# Appendix: The Devgan bound on coupled noise in an RC tree

## Circuit, conventions and statement

A victim net is a tree of resistors with nodes $1,\dots,n$. Its holding driver is a resistance $R_D$ from node 1 to ground. All victim voltages $v_i$ are measured from the quiet level, which is taken as ground, and $v_i(0)=0$. Node $k$ has a capacitance $c_k$ to ground and a coupling capacitance $C_k\ge 0$ to an aggressor with voltage $u_k(t)$; $C_k=0$ where there is no aggressor. The total $B_k=c_k+C_k$ is positive at every node. The aggressors are stiff: $u_k(t)$ is prescribed and does not respond to the victim. Each $u_k$ is continuous with a piecewise continuous slope, and

$$\dot u_k(t)\le S_k,\qquad S_k\ge 0 .$$

Let $P_i$ be the set of resistors on the path from node $i$ to ground, $R_D$ included. The shared resistance of nodes $k$ and $i$ is

$$R_{ki}=\sum_{b\in P_k\cap P_i} r_b .$$

The result is

$$\boxed{\,v_i(t)\le w_i\equiv\sum_k R_{ki}\,C_k S_k\quad\text{for all } t\ge 0.\,}$$

The setting used below has two branches. Node 1 is the driver output and the branch point. A resistor $r_2$ leads from it to node 2, and a resistor $r_3$ leads from it to node 3. One aggressor couples at node 2 and the other at node 3. The paths from nodes 2 and 3 share $R_D$ alone, so the shared resistances are

$$R=\begin{pmatrix}R_D&R_D&R_D\\ R_D&R_D+r_2&R_D\\ R_D&R_D&R_D+r_3\end{pmatrix},$$

and the bounds at the branch ends read

$$v_2\le (R_D+r_2)C_2S_2+R_DC_3S_3,\qquad v_3\le R_DC_2S_2+(R_D+r_3)C_3S_3 .$$

The aggressor on the opposite branch enters each bound through the driver resistance; the resistance of its own branch drops out.

## Route 1: a nonnegative impulse response and its area

The current from aggressor $k$ into the victim is $C_k(\dot u_k-\dot v_k)$. Kirchhoff's current law at all nodes gives

$$B\dot v+Gv=J(t),\qquad J_k=C_k\dot u_k ,$$

where $B$ is the diagonal matrix of the $B_k$ and $G$ is the conductance matrix, driver included. An off-diagonal element of $G$ is minus the conductance between two nodes, hence zero or negative. The quadratic form

$$v^{T}Gv=\frac{v_1^2}{R_D}+\sum_{\text{branches }(i,j)}\frac{(v_i-v_j)^2}{r_{ij}}$$

vanishes only if $v_1=0$ and all node voltages are equal, so $G$ is positive definite.

With $A=B^{-1}G$ and $v(0)=0$, the solution is

$$v(t)=\int_0^t H(t-s)J(s)\,ds,\qquad H(\tau)=e^{-A\tau}B^{-1}.$$

**The response is nonnegative.** Choose a number $a$ at least as large as every diagonal element of $A$. Then $aI-A$ has no negative element. In

$$e^{-A\tau}=e^{-a\tau}\,e^{(aI-A)\tau}=e^{-a\tau}\sum_{m=0}^{\infty}\frac{\tau^m(aI-A)^m}{m!}$$

every term is therefore nonnegative, element by element. Since $B^{-1}$ is diagonal and positive, $H_{ik}(\tau)\ge0$.

**Its area is the shared resistance.** The matrix $A$ is similar to $B^{-1/2}GB^{-1/2}$, which is positive definite, so $e^{-A\tau}\to0$ as $\tau\to\infty$. Integration gives

$$\int_0^\infty H(\tau)\,d\tau=A^{-1}B^{-1}=G^{-1}.$$

The element $(G^{-1})_{ik}$ is the dc voltage at node $i$ per unit current injected at node $k$. In a tree this current reaches ground along $P_k$, and all other resistors carry none. Going from ground to node $i$ along $P_i$, one collects a voltage drop on exactly the resistors that also belong to $P_k$. Hence $(G^{-1})_{ik}=R_{ki}$.

**The bound follows.** Since $H_{ik}\ge0$ and $J_k\le C_kS_k$,

$$v_i(t)\le\sum_k C_kS_k\int_0^tH_{ik}(\tau)\,d\tau\le\sum_k C_kS_k\int_0^\infty H_{ik}(\tau)\,d\tau=\sum_kR_{ki}C_kS_k .$$

The second inequality uses $S_k\ge0$. This completes the first derivation.

If every slope equals $S_k$ from $t=0$ on, the same integral gives

$$v(t)=\left(I-e^{-At}\right)w ,$$

which tends to $w$. No smaller constant can therefore bound the noise for all waveforms restricted by the slope limits alone.

## Route 2: comparison with a dc circuit

This route solves no differential equation. It constructs a constant voltage profile and shows that the noise cannot cross it.

**The profile.** Remove the capacitors and inject the constant current $C_kS_k$ at every node $k$. By current conservation, resistor $b$ carries toward ground the sum of all currents injected at nodes whose path contains $b$:

$$I_b=\sum_{k:\,b\in P_k}C_kS_k .$$

Ohm's law along $P_i$ gives the voltage at node $i$,

$$\sum_{b\in P_i}r_bI_b=\sum_kC_kS_k\sum_{b\in P_i\cap P_k}r_b=\sum_kR_{ki}C_kS_k=w_i .$$

All terms are nonnegative, so $w_i\ge0$.

**The gap.** Let $g_{ij}\ge0$ be the conductance between nodes $i$ and $j$, and let $g_{i0}$ be the conductance from node $i$ to ground: $1/R_D$ at node 1 and zero elsewhere. The current balances of the noisy circuit and of the dc circuit are

$$B_i\dot v_i=C_i\dot u_i-\sum_jg_{ij}(v_i-v_j)-g_{i0}v_i,$$

$$0=C_iS_i-\sum_jg_{ij}(w_i-w_j)-g_{i0}w_i .$$

Subtracting the first from the second, and writing $d_i=w_i-v_i$, gives

$$B_i\dot d_i=C_i(S_i-\dot u_i)+\sum_jg_{ij}(d_j-d_i)-g_{i0}d_i,\qquad d_i(0)=w_i\ge0 .$$

**The gap stays nonnegative.** Take any $\varepsilon>0$ (a voltage) and any $T>0$ (a time), and define

$$e_i(t)=d_i(t)+\varepsilon\,(1+t/T).$$

At $t=0$ every $e_i$ is positive. Suppose that some $e_i$ reaches zero, and let $t_1$ be the first time at which this happens at any node. Then $e_j(t_1)\ge0$ for all $j$, and the left derivative of $e_i$ at $t_1$ is not positive. But $e_i(t_1)=0$ means $d_i(t_1)=-\varepsilon(1+t_1/T)$, and the gap equation, with slopes taken from the left, yields

$$B_i\dot e_i=\frac{B_i\varepsilon}{T}+C_i(S_i-\dot u_i)+\sum_jg_{ij}e_j+g_{i0}\,\varepsilon\left(1+\frac{t_1}{T}\right)\ge\frac{B_i\varepsilon}{T}>0 .$$

This is a contradiction, so $e_i(t)>0$ at all times. Letting $\varepsilon\to0$ at fixed $t$ gives $d_i(t)\ge0$, that is, $v_i(t)\le w_i$. This completes the second derivation.

## Values for the two-branch net

Consider a model net with these assumed parameters: $R_D=$ 1000 Ω, $r_2=$ 500 Ω, $r_3=$ 800 Ω; ground capacitances $c_1=$ 5 fF, $c_2=$ 10 fF, $c_3=$ 12 fF; coupling capacitances $C_2=$ 8 fF, $C_3=$ 6 fF. Both aggressors start at $t=0$ and rise linearly by an assumed 0.8 V, the one at node 2 within 60 ps and the one at node 3 within 80 ps. The slopes are $S_2=$ 13.3 mV/ps and $S_3=$ 10 mV/ps.

Up to the end of the faster ramp both slopes are constant, so $v(t)=(I-e^{-At})w$ applies. The table compares the noise at that instant with the bound.

| Node | Bound $w_i$ (mV) | Noise at the end of the faster ramp (mV) |
|---|---|---|
| 1, branch point | 167 | 114 |
| 2, end of first branch | 220 | 157 |
| 3, end of second branch | 215 | 142 |

At node 2 the bound consists of 160 mV from the aggressor on the same branch and 60 mV from the aggressor on the other branch. The bound contains no starting times, so it also covers every relative delay between the two ramps.

The voltage at node 2, as given by the bound and by the noise at the end of the faster ramp, is plotted against the rise time of the aggressor at that node; the other aggressor starts at the same instant and keeps its rise time of 80 ps, and all other parameters are those above. The bound lies closer to the noise for slower ramps. For rise times below 13 ps it even exceeds the aggressor swing of 800 mV, while the noise stays far below that level.

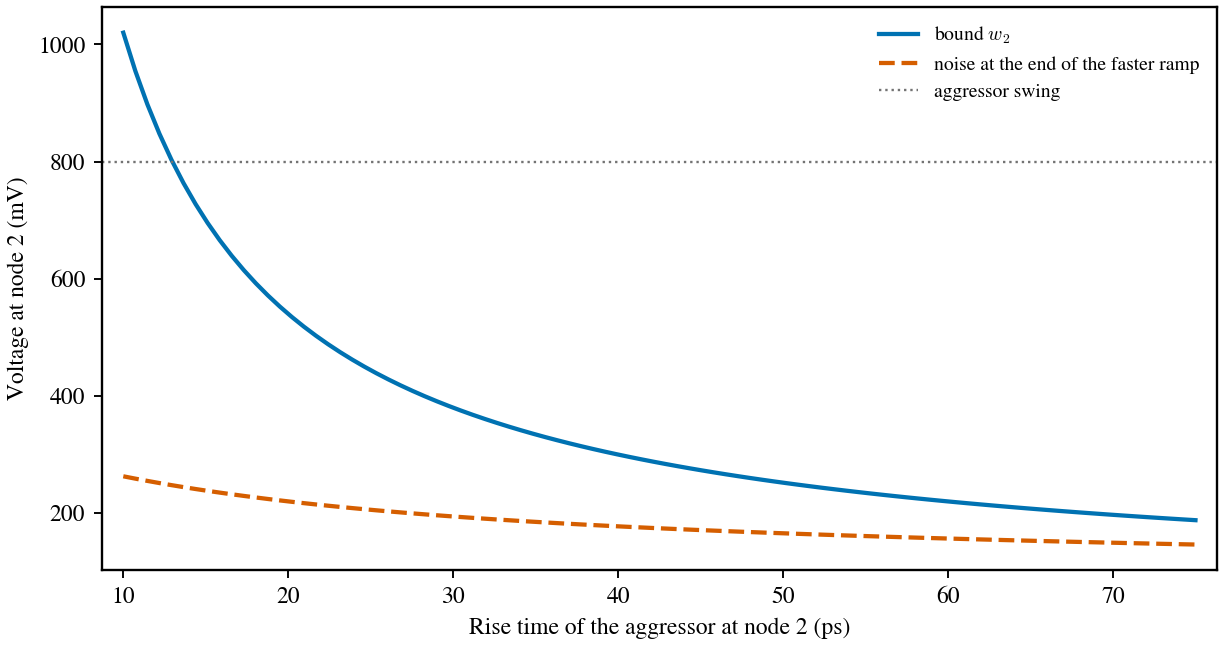

## What each route assumes

**Both routes** assume stiff aggressors, the slope limits $\dot u_k\le S_k$ with $S_k\ge0$, constant positive node capacitances $B_k$, and a tree of constant resistors. The tree structure turns the dc response into shared path resistances. For downward noise, let $\dot u_k\ge-S_k$ and reverse the signs of all voltages: the result is then $v_i\ge-w_i$. If $|\dot u_k|\le S_k$, both statements hold and $|v_i|\le w_i$.

**Route 1** also assumes a driver of constant resistance, because it uses the exponential of a constant matrix, and it starts from $v(0)=0$. In return it gives the time-dependent bound with $\int_0^tH_{ik}\,d\tau$ in place of $R_{ki}$, and it shows that sustained ramps approach $w_i$.

**Route 2** needs less. Its initial condition enters through $d_i(0)\ge0$, so $v_i(0)\le w_i$ suffices. The driver may also have a piecewise continuous, time-dependent conductance $g(t)\ge1/R_D$. The driver terms in the gap equation of node 1 then become

$$g(t)\,v_1-\frac{w_1}{R_D}=-g(t)\,d_1+\left(g(t)-\frac1{R_D}\right)w_1 .$$

The last term is nonnegative, and the contradiction at $t_1$ remains. The bound thus holds with $R_D$ as an upper limit on the driver resistance during the noise event.